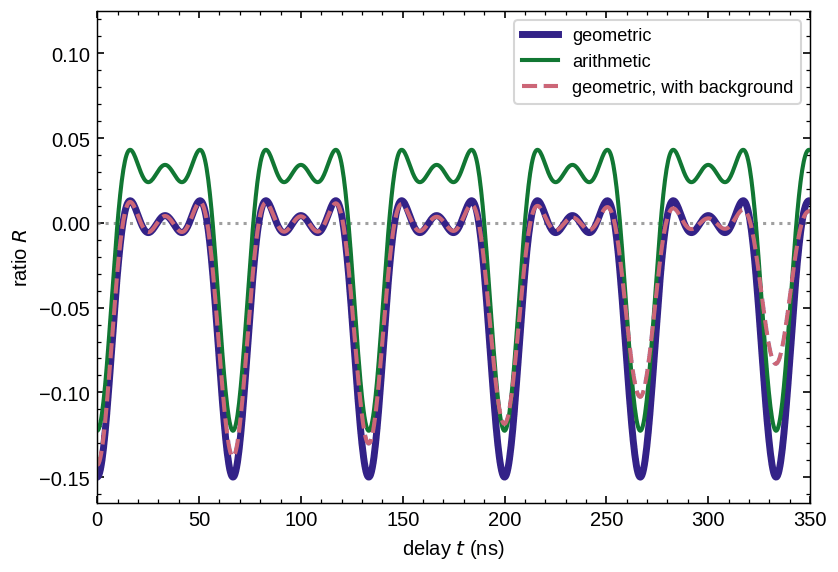

The curves are computed from noise-free expected counts for a γ–γ cascade through a spin-5/2 level (mean life $\tau=120$ ns) in a polycrystal with a static, axial field gradient. Two start and two stop detectors give two pairs at 180° and two at 90°. The means $W_{180}$ and $W_{90}$ enter $R=2(W_{180}-W_{90})/(W_{180}+2W_{90})$.

**1. Does the choice of mean affect the quadrupole frequency $\nu_Q$?**

No. The green and dark blue minima share their delays. Divide the delay of the fifth deep minimum after $t=0$ by five to get the period $T$. The smallest level spacing corresponds to $\omega_0=3\pi\nu_Q/10=2\pi/T$, so $\nu_Q=20/(3T)\approx100$ MHz for both curves.

**2. What efficiency imbalance between the two arithmetic means lifts the green curve, and must all four detectors be matched to remove it?**

Read green at a delay where dark blue crosses the dotted line. The correlation is isotropic there, so the reading $R_0$ is purely instrumental. If the arithmetic means carry efficiency factors in the ratio $\kappa$, then

$$\kappa=\frac{2+2R_0}{2-R_0}\approx1.05 .$$

The excess $\kappa-1$ is proportional to $(s_1-s_2)(e_3-e_4)$, with $s$ the start and $e$ the stop efficiencies. As a product of two differences it can be small for poorly matched detectors: here the weaker start is 20% below the stronger, the weaker stop a third below. Matching either the starts or the stops is enough. Geometric means need neither, because both contain $\sqrt{s_1s_2e_3e_4}$.

**3. How much accidental background remains in the dashed curve, and what would halving it gain?**

A constant background, a fraction $\beta$ of the initial isotropic true rate, divides the geometric ratio by $1+\beta e^{t/\tau}$. At the last deep minimum, near 333 ns, dashed reads about $-0.083$ against $-0.150$ for dark blue:

$$\beta\approx\left(\frac{0.150}{0.083}-1\right)e^{-333/120}\approx0.05 .$$

Halving $\beta$ postpones any given loss of amplitude by $\tau\ln2\approx83$ ns, little more than one period.

**4. Could the shrinking dashed minima instead come from a spread of field gradients?**

The small humps decide. A spread damps the cosines but leaves the constant fifth of the perturbation factor, which contributes $-0.150/5=-0.030$ to $R$. Suppose, for an estimate, that all cosines shrink by one factor $d$. The last minimum then requires

$$-0.030-0.120\,d=-0.083,\qquad d\approx0.44 .$$

The taller dark blue humps reach about $+0.013$, which is $0.043$ above the constant. Damped equally, they would end at

$$-0.030+0.44\times0.043\approx-0.011 .$$

Now look at the dashed hump just before the last deep minimum: its side of the dotted line rules out this damping. Background scales the constant and the cosines together, so dashed keeps every zero crossing of dark blue. In a fit, a free damping parameter would be the wrong remedy; the background term belongs in the counts, before the ratio is formed.